Imprint voltage from charge trapped at a passive-layer interface

A fixed sheet charge σ between a ferroelectric film and a dead layer moves the hysteresis loop along the voltage axis by σd_i/(ε₀ε_i), where d_i and ε_i are the thickness and relative permittivity of the dead layer. This page follows that shift from one film thickness to another, first by a faulty route and then by a sound one.

The model and its conventions

The system is a model capacitor of the Pb(Zr,Ti)O₃ type with a dead layer of 2 nm. Its material parameters are assumed, so the results belong to the model.

The coordinate x starts at the electrode on the ferroelectric side. The ferroelectric fills 0 < x < d_f and the dead layer fills d_f < x < d_f + d_i. Fields and displacements count as positive along +x. The voltage V is the potential of the electrode at x = 0 minus that of the other electrode, and the two electrodes are identical. The charge axis of the loop is D_f, the displacement in the ferroelectric, which equals the free charge per area on the electrode at x = 0.

The premises are:

• The layers are uniform, and the sheet at x = d_f holds the trapped charge σ, which stays constant during the sweep. There is no other free charge between the electrodes.
• The dead layer is linear: D_i = ε₀ε_i E_i.
• D_f depends on the history of the local field E_f and on nothing else. For a given history it does not decrease when the next value of E_f is raised. This response is the same at every film thickness.
• The bare ferroelectric loop is symmetric. Its ascending branch crosses D_f = 0 once, at E_f = +E_z, and its descending branch crosses once, at E_f = −E_z.
• Each voltage sweep saturates the ferroelectric at both ends, so that the two branches do not depend on the turning points.

The assumed values are ε_i = 40, σ = 0.05 C/m² and E_z = 60000 V/cm. Film A has d_f = 150 nm and film B has d_f = 70 nm. Both have the same dead layer and the same σ. The question is how far the loop of film B is shifted in voltage.

WRONG ATTEMPT: do not use

(W1) For film A the voltage shift is

ΔV = σd_i/(ε₀ε_i) = 0.282 V.

(W2) Divided by the total thickness of film A, 152 nm, this becomes a shift on the nominal field axis V/(d_f + d_i):

ΔE_A = 1.86 × 10⁴ V/cm.

(W3) The charge and the dead layer are the same in both films. The field shift is therefore a property of the interface, and film B has the same ΔE_A.

(W4) Film B has a total thickness of 72 nm, so its voltage shift is

ΔV_B = ΔE_A (d_B + d_i) = 0.134 V. (Wrong answer.)

The symptom

Turn film B into film A by inserting 80 nm of ferroelectric that contains no trapped charge. Then ask what the inserted slab does to the centre of the loop, defined as the midpoint between the two voltages at which D_f = 0.

On the ascending branch the field in the slab at D_f = 0 is +E_z. The slab adds +E_z(d_A − d_B) to the crossing voltage. On the descending branch the field is −E_z, and the slab adds −E_z(d_A − d_B). The two additions cancel in the midpoint. The dead layer contributes the same voltage as before, because its field is fixed by D_f and σ, and neither has changed.

The slab widens the loop and leaves its centre in place. The wrong attempt, however, gives the two films different centres. It makes the charge-free slab responsible for an offset of

ΔE_A (d_A − d_B) = 0.149 V.

A symmetric ferroelectric without trapped charge has no preferred direction that could supply this offset.

The faulty line

The fault is in W3. W1 is correct, and W2 is a correct conversion for film A. W3 then treats the converted quantity as if the interface alone had set it, although W2 has just divided by the thickness of film A.

There is a field that the interface alone sets. It is the contribution of σ to the field in the dead layer at given D_f:

σ/(ε₀ε_i) = 1.41 × 10⁶ V/cm.

This field acts across d_i. Multiplying it by d_i gives the voltage shift. Dividing that voltage by d_f + d_i spreads it over the whole stack on paper, and the quotient carries the film thickness with it.

The mended derivation

Step 1: Gauss's law at the charged sheet. With the positive direction along +x,

D_i − D_f = σ,

so the field in the dead layer is

E_i = (D_f + σ)/(ε₀ε_i).

Step 2: the voltage. Integrating the field from one electrode to the other gives

V = E_f d_f + E_i d_i
  = E_f d_f + D_f d_i/(ε₀ε_i) + σd_i/(ε₀ε_i).

The first two terms are the voltage of the same capacitor without trapped charge, at the same E_f and D_f. The third term is a constant.

Step 3: the translation. Let the charge-free capacitor be driven by a waveform V₀(t), and let its ferroelectric respond with E_f(t) and D_f(t). Drive the charged capacitor, starting from the same ferroelectric state, by V₀(t) + σd_i/(ε₀ε_i). The same E_f(t) and D_f(t) satisfy the voltage equation. They are the sole solution: for a given history the right-hand side rises strictly with the next value of E_f, since d_f > 0 and D_f does not decrease. Each point of the loop has therefore moved by

ΔV = σd_i/(ε₀ε_i)

at unchanged D_f.

If the sweep itself is not moved along with the loop, its turning points correspond to different ferroelectric fields. The saturation premise makes the branches independent of those turning points, so the branches are still translated by ΔV.

Step 4: the sign. Positive σ moves the loop towards positive V. With V measured in the opposite sense, the same charge moves it towards negative voltage. The magnitude is |σ|d_i/(ε₀ε_i) in both cases.

Step 5: the crossings. At D_f = 0 the voltage equation gives

V₊ = +E_z d_f + ΔV (ascending branch),
V₋ = −E_z d_f + ΔV (descending branch).

The midpoint (V₊ + V₋)/2 is ΔV, and d_f has dropped out. Half the distance between the crossings is E_z d_f, which grows with the film. The local field at each crossing is still +E_z or −E_z: the trapped charge changes the voltage needed to reach that field, and leaves the field itself alone.

Step 6: the nominal field axis. Dividing the voltage shift by the total thickness gives

ΔE = σd_i/[ε₀ε_i(d_f + d_i)].

This shift falls as the inverse of the total thickness. For film A it is 1.86 × 10⁴ V/cm, and for film B it is 3.92 × 10⁴ V/cm. Both values describe the same voltage shift of 0.282 V.

The answer for film B is therefore ΔV_B = 0.282 V, the same as for film A.

The size of the error

The wrong attempt multiplies the true shift by the ratio of the total thicknesses:

ΔV_B(wrong)/ΔV_B = (d_B + d_i)/(d_A + d_i) = 0.474.

It gives 0.134 V in place of 0.282 V. The result is too small by 0.149 V, or 52.6 percent of the true shift. This deficit equals the offset that the symptom assigned to the charge-free slab. Carried from a thinner film to a thicker one, the same mistake makes the shift too large, because the ratio then exceeds 1.

What the error does to a stored bit

A bit stored as the sign of D_f needs two states of opposite sign at V = 0. After saturation, the descending branch has D_f > 0 at V = 0 if its crossing lies at negative voltage, V₋ < 0. The ascending branch has D_f < 0 there if V₊ > 0. For positive σ the second condition is met, and the first requires

E_z d_f > ΔV, that is, d_f > ΔV/E_z = 47.1 nm.

Film B meets this condition, with V₋ = −0.138 V.

Now take a film C with d_f = 40 nm and the same interface. The correct crossing is

V₋ = ΔV − E_z d_C = 0.0424 V.

This is positive, so both branches have D_f < 0 at zero voltage and the two signs can no longer be told apart. The thickness-independent field shift of W3 would instead give

V₋(wrong) = ΔE_A(d_C + d_i) − E_z d_C = −0.162 V.

This is negative and promises two states of opposite sign. With the W3 rule the loss would begin at

d_f = ΔE_A d_i/(E_z − ΔE_A) = 0.897 nm,

far below the correct limit of 47.1 nm. The slip therefore changes the verdict on film C as well as the number for film B.

The plot below shows the crossing voltage V₋ against d_f under the correct rule and under W3, with σ = 0.05 C/m², d_i = 2 nm, ε_i = 40 and E_z = 60000 V/cm held fixed. Two states of opposite sign at zero voltage require V₋ < 0, which the correct line reaches only above 47.1 nm, while the W3 line is negative over almost the whole range. The two lines meet at the thickness of film A, 150 nm, from which the field shift was taken.

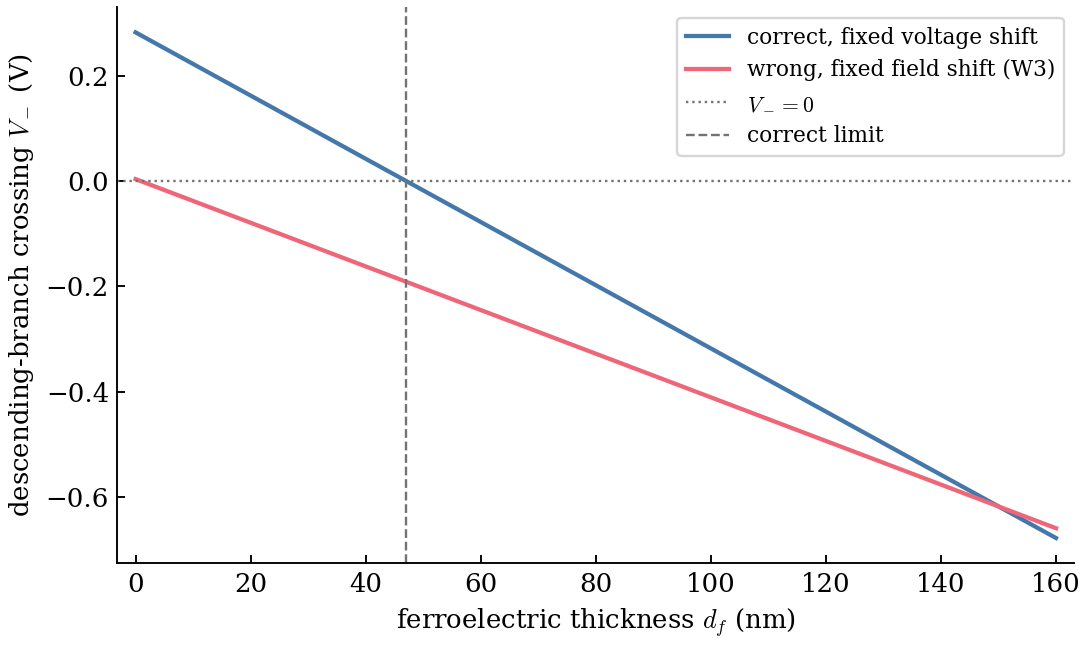

The rule to carry away

Under the premises above, carry the voltage shift from film to film when σ, d_i and ε_i are unchanged. If a shift is quoted as a field, multiply it by the total thickness of the film it came from before using it elsewhere. For film A this returns 0.282 V, which is also the shift of films B and C.